# Magnetic dephasing in the error budget of an Ising CZ gate

Two spins $a$ and $b$ undergo a CZ gate of duration $t$ through Ising exchange. Each precession frequency carries independent, quasi-static Gaussian noise. To leading order in the squared ratios of gate time to dephasing time, this noise contributes the average gate infidelity

$$
1-\bar F\simeq\frac25\left[\left(\frac{t}{T_{2,a}^*}\right)^2+\left(\frac{t}{T_{2,b}^*}\right)^2\right],
\qquad t=\frac{\pi\hbar}{J}\ \text{for a square pulse.}
$$

The derivation first isolates the error operator, then averages its fidelity over input states, and finally averages over the noise.

## Premises and conventions

"Spin" means the two-level (pseudo)spin of one confined carrier. The Pauli operators $Z_a$ and $Z_b$ act on the two spins, with $Z|0\rangle=|0\rangle$ and $Z|1\rangle=-|1\rangle$. The basis order is $|00\rangle,|01\rangle,|10\rangle,|11\rangle$, with spin $a$ first.

1. **Ising exchange.** In the frame rotating at the two calibrated precession frequencies, the Hamiltonian is
$$
H(\tau)=\frac{J(\tau)}{4}Z_aZ_b+\frac{\hbar}{2}\left(\delta\omega_aZ_a+\delta\omega_bZ_b\right),\qquad J(\tau)\ge 0 .
$$
The exchange term equals $J\,S_{z,a}S_{z,b}$ with dimensionless spin operators $S_z=Z/2$. This fixes the meaning of $J$.

2. **Quasi-static noise.** Magnetic noise enters through the frequency shifts $\delta\omega_a$ and $\delta\omega_b$. They are constant during one gate and vary from run to run as independent Gaussian variables with zero mean and standard deviations $\sigma_a$ and $\sigma_b$.

3. **Dephasing time.** With exchange off, the coherence of spin $k$ decays as $\exp[-(t/T_{2,k}^*)^2]$. The same noise distribution applies during the gate.

4. **Other operations.** The pulse area is correct, and the single-spin $Z$ rotations that complete the CZ are error-free and take no time.

## Step 1: the gate time

All terms in $H(\tau)$ commute with one another at all times, so no time ordering is needed. Without noise, the propagator is

$$
U_0=\exp\left(-\frac{i\Theta}{4}Z_aZ_b\right),\qquad
\Theta=\frac1\hbar\int_0^tJ(\tau)\,d\tau .
$$

Choose $\Theta=\pi$. Then

$$
U_{\rm CZ}=e^{-i\pi/4}\exp\left[\frac{i\pi}{4}(Z_a+Z_b)\right]
\exp\left(-\frac{i\pi}{4}Z_aZ_b\right)
=\mathrm{diag}(1,1,1,-1).
$$

To verify this, evaluate the total phase on each basis state:

- On $|00\rangle$ it is $-\pi/4+\pi/2-\pi/4=0$.
- On $|01\rangle$ and $|10\rangle$ it is $-\pi/4+0+\pi/4=0$.
- On $|11\rangle$ it is $-\pi/4-\pi/2-\pi/4=-\pi$.

The gate is therefore a CZ up to the two local $Z$ rotations of premise 4. For a square pulse, $\Theta=Jt/\hbar$, and $\Theta=\pi$ gives $t=\pi\hbar/J$.

For a shaped pulse with peak value $J_{\max}$, the area condition gives $\pi\hbar=\int_0^tJ\,d\tau\le J_{\max}t$. Hence $t\ge\pi\hbar/J_{\max}$, so a square pulse has the shortest duration at a given peak exchange.

## Step 2: the error operator

Define the random phases $\varphi_k=\delta\omega_k t$. Because the noise terms commute with the exchange and with the local corrections, the noisy gate factorises as

$$
U=U_{\rm CZ}E,\qquad
E=\exp\left[-\frac i2(\varphi_aZ_a+\varphi_bZ_b)\right].
$$

The shape of the exchange pulse has dropped out of $E$. At fixed noise strength, the pulse influences this error through its total duration $t$.

The trace of $E$ is needed below. It is the product of two single-spin traces:

$$
\mathrm{Tr}\,E=
\left(e^{-i\varphi_a/2}+e^{i\varphi_a/2}\right)
\left(e^{-i\varphi_b/2}+e^{i\varphi_b/2}\right)
=4\cos\frac{\varphi_a}{2}\cos\frac{\varphi_b}{2}.
$$

## Step 3: average over input states

The average gate fidelity is the squared overlap of the actual and ideal output states, averaged uniformly over all pure two-spin input states. For one noise realisation,

$$
F(\varphi_a,\varphi_b)=\int d\psi\,
\left|\langle\psi|U_{\rm CZ}^\dagger U_{\rm CZ}E|\psi\rangle\right|^2
=\int d\psi\,|\langle\psi|E|\psi\rangle|^2 .
$$

Let $d=4$ be the dimension, $e_j$ the diagonal entries of $E$, and $p_j=|\langle j|\psi\rangle|^2$ the populations of the input state. Since $E$ is diagonal, $\langle\psi|E|\psi\rangle=\sum_jp_je_j$. The integral therefore requires the moments $\langle p_jp_k\rangle$.

To obtain them, generate a uniformly distributed state by normalising a vector of $d$ independent complex Gaussian amplitudes $g_j$ with $\langle|g_j|^2\rangle=1$. Each $|g_j|^2$ has an exponential distribution with mean 1 and second moment 2, so

$$
\langle|g_j|^2|g_k|^2\rangle=1+\delta_{jk}.
$$

Let $S=\sum_j|g_j|^2$. The Gaussian density depends on the amplitudes through $S$ alone. The direction of the vector is thus uniform and independent of $S$. With $|g_j|^2=Sp_j$,

$$
\langle S^2\rangle\langle p_jp_k\rangle=1+\delta_{jk},\qquad
\langle S^2\rangle=\sum_{j,k}(1+\delta_{jk})=d(d+1).
$$

It follows that

$$
\langle p_jp_k\rangle=\frac{1+\delta_{jk}}{d(d+1)} .
$$

Insert these moments and use $|e_j|=1$:

$$
F=\sum_{j,k}\langle p_jp_k\rangle e_je_k^*
=\frac{|\mathrm{Tr}\,E|^2+d}{d(d+1)}.
$$

With $d=4$ and the trace from Step 2,

$$
F(\varphi_a,\varphi_b)=\frac15\left(1+4\cos^2\frac{\varphi_a}{2}\cos^2\frac{\varphi_b}{2}\right).
$$

## Step 4: from the dephasing time to the phase variance

The phase $\varphi_k$ is Gaussian with zero mean and variance $\sigma_k^2t^2$. Completing the square in the Gaussian integral gives

$$
C_k\equiv\langle e^{-i\varphi_k}\rangle=\exp\left(-\frac{\sigma_k^2t^2}{2}\right).
$$

This average multiplies the off-diagonal density-matrix element of an idle spin, so it is the coherence in premise 3. Comparing exponents gives

$$
\sigma_k=\frac{\sqrt2}{T_{2,k}^*},\qquad
\langle\varphi_k^2\rangle=2x_k,\qquad
x_k\equiv\left(\frac{t}{T_{2,k}^*}\right)^2,\qquad C_k=e^{-x_k}.
$$

The factor 2 in the phase variance belongs to this definition of $T_2^*$ and carries through to the final prefactor.

## Step 5: average over the noise

The distribution of $\varphi_k$ is even, so $C_k=\langle\cos\varphi_k\rangle$. The half-angle identity then gives

$$
\left\langle\cos^2\frac{\varphi_k}{2}\right\rangle
=\frac{1+\langle\cos\varphi_k\rangle}{2}
=\frac{1+e^{-x_k}}{2}.
$$

Independence of the two phases allows the average of the product to be written as the product of the averages. Therefore

$$
\bar F=\frac{1+(1+e^{-x_a})(1+e^{-x_b})}{5},
$$

$$
1-\bar F=\frac{4-(1+e^{-x_a})(1+e^{-x_b})}{5}.
$$

This is the full infidelity under the stated premises, before any expansion in gate time.

## Step 6: leading order and its error bound

Set $u_k=1-e^{-x_k}$. Multiplying out $(2-u_a)(2-u_b)$ gives

$$
1-\bar F=\frac{2u_a+2u_b-u_au_b}{5}.
$$

Since $u_k=x_k+O(x_k^2)$, and the product $u_au_b$ is of second order in the $x_k$,

$$
1-\bar F=\frac25(x_a+x_b)+O(x^2),
$$

where $O(x^2)$ includes $x_a^2$, $x_b^2$ and $x_ax_b$. Substituting the definition of $x_k$ gives the stated result.

The truncation can also be bounded. For $x_k\ge0$,

$$
x_k-\frac{x_k^2}{2}\le u_k\le x_k .
$$

Together with $0\le u_au_b\le x_ax_b$, this yields

$$
\frac25(x_a+x_b)-\frac{x_a^2+x_b^2+x_ax_b}{5}
\le 1-\bar F\le\frac25(x_a+x_b).
$$

The leading expression is thus an upper bound on the full infidelity of this model.

Step 6 is illustrated here for equal dephasing times, $T_{2,a}^*=T_{2,b}^*=T_2^*$, with the infidelity and its two bounds plotted against $t/T_2^*$. The three curves merge for short gates and separate as $t$ approaches $T_2^*$, with the full infidelity always between the bounds.

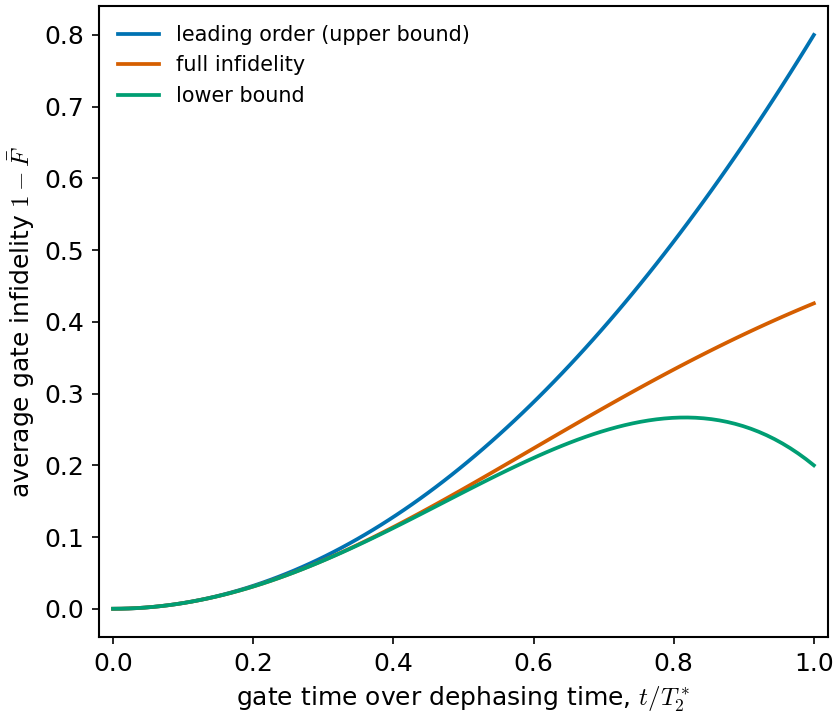

## The same result as phase-flip probabilities

The prefactor can be checked by writing the noise as random phase flips. For one spin,

$$
e^{-i\varphi Z/2}=\cos\frac\varphi2-iZ\sin\frac\varphi2 .
$$

Acting on a density matrix $\rho$, this operator produces

$$
\cos^2\frac\varphi2\,\rho+\sin^2\frac\varphi2\,Z\rho Z
+\frac i2\sin\varphi\,(\rho Z-Z\rho).
$$

The last term averages to zero because the phase distribution is even. What remains is a phase flip with probability

$$
q_k=\left\langle\sin^2\frac{\varphi_k}{2}\right\rangle=\frac{1-e^{-x_k}}{2}.
$$

For two independent spins, the error weights are as follows.

| Error operator | Weight |
|---|---|
| Identity | $(1-q_a)(1-q_b)$ |
| $Z_a$ | $q_a(1-q_b)$ |
| $Z_b$ | $(1-q_a)q_b$ |
| $Z_aZ_b$ | $q_aq_b$ |

The identity weight is the process fidelity $F_{\rm pro}=\langle|\mathrm{Tr}\,E|^2\rangle/d^2$. Step 3 relates it to the average fidelity through

$$
\bar F=\frac{4F_{\rm pro}+1}{5},\qquad
1-\bar F=\frac45(1-F_{\rm pro}).
$$

To first order in $x_k$, $q_k\simeq x_k/2$ and $1-F_{\rm pro}\simeq(x_a+x_b)/2$. Multiplication by $4/5$ gives the prefactor $2/5$ again. A budget expressed in process infidelity must therefore use $1/2$ in place of $2/5$.

## Adding the term to an error budget

Now relax the premise of a correct pulse area and let $\Theta=\pi+\chi$. The error operator becomes $E=e^{-iG}$ with

$$
G=\frac{\varphi_a}{2}Z_a+\frac{\varphi_b}{2}Z_b+\frac{\chi}{4}Z_aZ_b .
$$

Since $\mathrm{Tr}\,G=0$, expansion to second order gives $\mathrm{Tr}\,E\simeq4-\mathrm{Tr}(G^2)/2$, and hence $|\mathrm{Tr}\,E|^2\simeq16-4\,\mathrm{Tr}(G^2)$. The three operators $Z_a$, $Z_b$ and $Z_aZ_b$ square to the identity, and the product of any two different ones has zero trace. Therefore

$$
\mathrm{Tr}(G^2)=\varphi_a^2+\varphi_b^2+\frac{\chi^2}{4},
$$

$$
1-F\simeq\frac{\mathrm{Tr}(G^2)}{5}
=\frac{\varphi_a^2+\varphi_b^2}{5}+\frac{\chi^2}{20}.
$$

There are no cross terms at this order. After averaging, the dephasing and pulse-area contributions add. Correlations between small Gaussian errors $\varphi_a$, $\varphi_b$ and $\chi$ do not alter this leading sum; they enter at higher order.

For a square pulse, the magnetic term can be written in terms of exchange:

$$
1-\bar F\simeq\frac25\left(\frac{\pi\hbar}{J}\right)^2
\left[\frac{1}{(T_{2,a}^*)^2}+\frac{1}{(T_{2,b}^*)^2}\right].
$$

At fixed dephasing times, doubling $J$ halves the gate time and reduces this leading contribution by a factor of 4.

## Numerical illustration: a germanium hole pair

Consider a model germanium hole pair with Ising exchange and a square CZ pulse of duration 20 ns. Both spins have an assumed dephasing time $T_2^*$ of 500 ns. The results below belong to this model.

**Exchange.** The condition $J=\pi\hbar/t$ gives $J=$ 1.03 × 10⁻⁴ meV, or $J/h=$ 2.50 × 10⁷ Hz.

**Frequency noise.** The standard deviation of each precession frequency is $\sigma/(2\pi)=\sqrt2/(2\pi T_2^*)=$ 4.50 × 10⁵ Hz.

**Expansion parameter.** For each spin, $x=(t/T_2^*)^2=$ 0.00160.

**Leading infidelity.** The two equal contributions give

$1-\bar F\simeq\frac45x=$ 0.001280, or 0.128 percent.

**Full infidelity.** The expression from Step 5 gives $1-\bar F=$ 0.001278. The leading formula exceeds it by 1.53 × 10⁻⁶, which is within the bound $3x^2/5=$ 1.54 × 10⁻⁶ from Step 6.

Magnetic dephasing therefore takes 0.128 percent of average infidelity in this model's CZ error budget, half from each spin.